Surface-adatom wind force from film resistance

STATEMENT

A free-electron film of thickness t and electron density n carries a mean current density J parallel to its faces. Adatoms of areal density N_s on one face change its resistivity ρ. At low coverage the mean lateral wind force on an adatom is

F₀ = −n e t (dρ/dN_s) J, with the slope taken at N_s → 0. (1)

For dρ/dN_s > 0 it points along the electron drift, against J, and its size is n e J t (dρ/dN_s). At finite coverage the slope gives way to the chord:

F = n e J t [ρ(N_s) − ρ₀]/N_s, where ρ₀ = ρ(0). (2)

Conventions. The charge e is positive and electrons carry −e. J is averaged over the thickness. F is the lateral momentum that scattered electrons give to the adatoms, per adatom and time; the direct force of the field on an adatom's charge is not part of it. From (2) on, F, F₀ and J denote sizes.

Premises.
- The electrons are degenerate, with a spherical Fermi surface, mass m, Fermi velocity v_F and Fermi momentum p_F = m v_F = ħ(3π²n)^(1/3).
- Scattering inside the film has one constant relaxation time τ. The mean free path is λ = v_F τ, and ρ₀ = m/(n e² τ) = p_F/(n e² λ).
- Both bare faces reflect specularly and take up no lateral momentum.
- Each adatom makes a patch of constant area Σ reflect diffusely. Patches do not overlap, and adatoms leave n and τ unchanged.

Two pure numbers control the model: the diffuse fraction q = N_s Σ, between 0 and 1, and the reduced thickness κ = 2t/λ. The results are:

Low coverage: F₀ = (3/16) Σ p_F J/e and dρ/dN_s = 3Σ p_F/(16 n e² t).
Any coverage: F = F₀ R(q, κ), with R given by (5).
Thick film, κ ≫ 1: R ≈ 1 + 3q/(8κ).
Thin film, q ≪ κ ≪ 1: R ≈ 1 − 19q/(120κ).
Very thin film, κ ≪ q ≪ 1: R ≈ 16/{9[ln(q/κ) − 1/2]}.

DIMENSIONAL ANALYSIS

The product n e J t (dρ/dN_s) has the unit m⁻³ · C · A m⁻² · m · Ω m³ = C V/m = N, as a force must.

The lateral force per film area, N_s F, has the dimension of momentum times particle flux. In linear response it is proportional to J, so p_F J/e is its scale and

N_s F = (p_F J/e) Φ(q, κ). (3)

The kinetic calculation below gives Φ = (3/16) q R(q, κ).

PROOF OF THE FORCE LAW

Let u be the mean electron velocity, so J = −n e u as vectors. In the steady state the forces on the electrons per film area add to zero:

−n e t E − n m u t/τ − N_s F = 0.

The second term is the momentum lost inside the film. Because τ is constant, it depends on the mean velocity alone and not on the velocity profile. Inserting u = −J/(n e) and E = ρJ gives

N_s F = −n e t (ρ − ρ₀) J.

Division by N_s gives (2) with its direction, and the limit N_s → 0 gives (1).

LOW COVERAGE: SCALING WITH EACH PARAMETER

In a film without adatoms the drift is uniform. Electrons strike a face at the rate 3n v_F/16 per area and bring the mean lateral momentum m u. A diffuse patch returns none of it on average. Hence

F₀ = Σ (3n v_F/16) m J/(n e) = (3/16) Σ p_F J/e. (4)

Equating (4) with (1) gives the slope dρ/dN_s = 3Σ p_F/(16 n e² t). The scalings follow.

Thickness. The slope falls as 1/t, and the factor t in (1) cancels this. At fixed J the force F₀ does not depend on t; at fixed sheet current Jt it varies as 1/t.

Mean free path. Neither F₀ nor the slope depends on λ, since ρ₀λ = p_F/(n e²).

Electron density. At a given measured slope F₀ is proportional to n. At a given patch area it is proportional to n^(1/3).

Current. Within the premises F₀ stays linear in J even without linearising the transport equation. The distribution in the film without adatoms is then a sum of Fermi spheres, displaced by −eEs/m with weights exp(−s/τ)/τ for s > 0. A lateral displacement leaves the rate of impacts on the face unchanged, and the mean displacement is u. Equation (4) therefore holds as it stands, and J brings no crossover at this order.

FINITE COVERAGE

Now solve the linearised transport equation. Let z run from the bare face at 0 to the covered face at t, and let μ between 0 and 1 be the size of the direction cosine along z. Measure the drift part of the distribution in units of its value in an unbounded metal at the same field. For electrons moving towards (+) and away from (−) the covered face,

g₊ = 1 − A exp[−(t + z)/(λμ)],
g₋ = 1 − A exp[−(t − z)/(λμ)].

These agree at z = 0, as specular reflection requires. At z = t the condition g₋ = (1 − q) g₊ gives

A = q/[1 − (1 − q) exp(−κ/μ)].

The electrons arriving at the covered face thus have

a(μ) = g₊(t) = [1 − exp(−κ/μ)]/[1 − (1 − q) exp(−κ/μ)].

Define G(q, κ) = ∫₀¹ (μ − μ³) a(μ) dμ. Averaging g₊ and g₋ over depth and direction, with weight (3/4)(1 − μ²), gives the conductivity ratio

S = ρ₀/ρ = 1 − 3qG/(2κ).

At fixed J the drift that the field would produce in the unbounded metal is J/(n e S). The momentum lost at the patches is therefore N_s F = (3/4) q p_F (J/e) G/S. Division by N_s F₀ gives

R = F/F₀ = 4G/[1 − 3qG/(2κ)]. (5)

Equation (2) gives the same R, because (1/S − 1)/[3q/(8κ)] = 4G/S.

First correction in coverage. Writing a = 1/{1 + q/[exp(κ/μ) − 1]} and expanding in q at fixed κ,

R = 1 + q[3/(8κ) − 4B(κ)] + O(q²),
B(κ) = ∫₀¹ (μ − μ³)/[exp(κ/μ) − 1] dμ. (6)

The first term in the bracket comes from the larger field needed to hold J. The second comes from electrons that return to the covered face before they have regained their drift.

THICK AND THIN FILMS

Thick film. Since exp(κ/μ) ≥ exp(κ), the difference 1/4 − G lies between 0 and q/{4[exp(κ) − 1]}. Up to terms exponentially small in κ,

R = 1/[1 − 3q/(8κ)] = 1 + 3qλ/(16t) + …

This holds for every q up to 1.

Thin film at low coverage. For small x, x/(exp x − 1) = 1 − x/2 + O(x²). With x = κ/μ this gives B = 2/(15κ) − 1/8 + O(κ), and (6) becomes

R = 1 + q[−19/(120κ) + 1/2 + O(κ)] + O(q²).

The correction is now negative.

Very thin film. Let q and κ both tend to zero at fixed s = q/κ = N_s Σ λ/(2t). Then a → 1/(1 + sμ), and

S = (3/2) ∫₀¹ (1 − μ²)/(1 + sμ) dμ
= (3/2)[ln(1 + s)/s − 1/(2s) + 1/s² − ln(1 + s)/s³],
R = 8(1/S − 1)/(3s). (7)

For s ≪ 1, S = 1 − 3s/8 + s²/5 + …, so R = 1 − 19s/120 + …, in agreement with the thin-film result. For s ≫ 1, S ≈ [3/(2s)](ln s − 1/2), so R ≈ 16/[9(ln s − 1/2)]. The force per adatom then falls logarithmically as s grows.

CROSSOVERS

Sign of the first correction. It changes where 4κB(κ) = 3/8. Because x/(exp x − 1) decreases with x, κB decreases steadily from 2/15 to 0, so there is one such point. It lies between κ = 0.35 and κ = 0.40. Below it adatoms at low coverage weaken each other's wind force; above it they strengthen it.

Onset of the logarithmic regime. The scale is s = 1, or t = N_s Σ λ/2. There (7) gives S = 3/4 and R = 8/9. At fixed thickness the same crossover reads N_s = 2t/(Σλ) in coverage and λ = 2t/(N_s Σ) in mean free path. It belongs to the limit (7) and so requires q ≪ 1.

NUMBERS: A MODEL OF OXYGEN ATOMS ON A COPPER FILM

The model takes an assumed electron density of 8 × 10²⁸ m⁻³, an assumed mean free path of 40 nm and an assumed patch area of 0.1 nm² per oxygen atom. The results are the model's and not measured properties of copper or oxygen. The conditions are N_s = 10¹⁸ m⁻² and J = 10¹⁰ A/m², which give q = 0.10.

Equation (4) gives F₀ = 1.65 × 10⁻¹⁵ N, or 0.0103 meV/nm. For t = 20 nm the resistivity slope at low coverage is 6.42 × 10⁻²⁸ Ω m³, and inserting it in (1) returns the same force. With R from the table, the force at the stated coverage is 1.67 × 10⁻¹⁵ N.

The last column gives R at q = 1, where the patches cover the whole face.

t (nm) | κ | s at stated N_s | slope (Ω m³) | R at stated N_s | R at q = 1
2 | 0.100 | 1 | 6.42 × 10⁻²⁷ | 0.929 | 1.008
20 | 1 | 0.100 | 6.42 × 10⁻²⁸ | 1.018 | 1.233
200 | 10 | 0.0100 | 6.42 × 10⁻²⁹ | 1.004 | 1.039

At the stated coverage R is below 1 on the thinnest film and above 1 on the two thicker ones. The sign change of the first correction lies between t = 7 nm and t = 8 nm. The scale s = 1 corresponds to t = 2 nm.

As the film thickens, R rises from below 1 to a maximum above 1 and then falls back towards 1; at higher coverage the maximum is higher and the crossing of R = 1 lies at a smaller thickness. The curves show R from (5) against t for the stated coverage and two higher ones, with λ = 40 nm and Σ = 0.1 nm² held fixed.

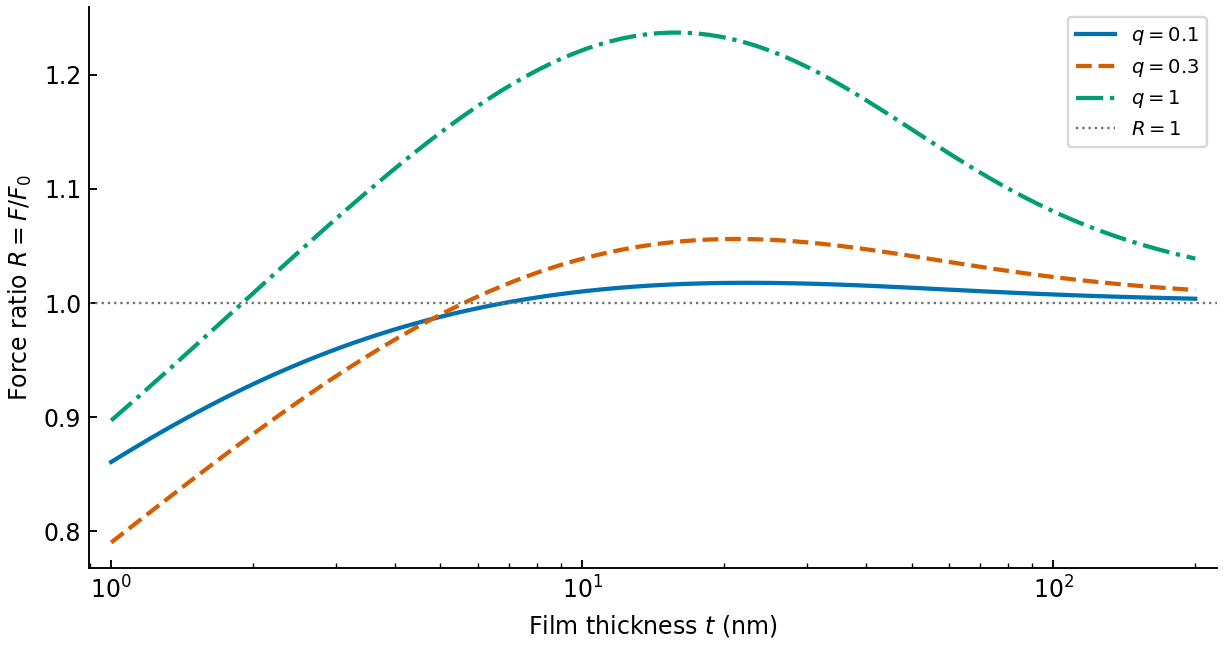

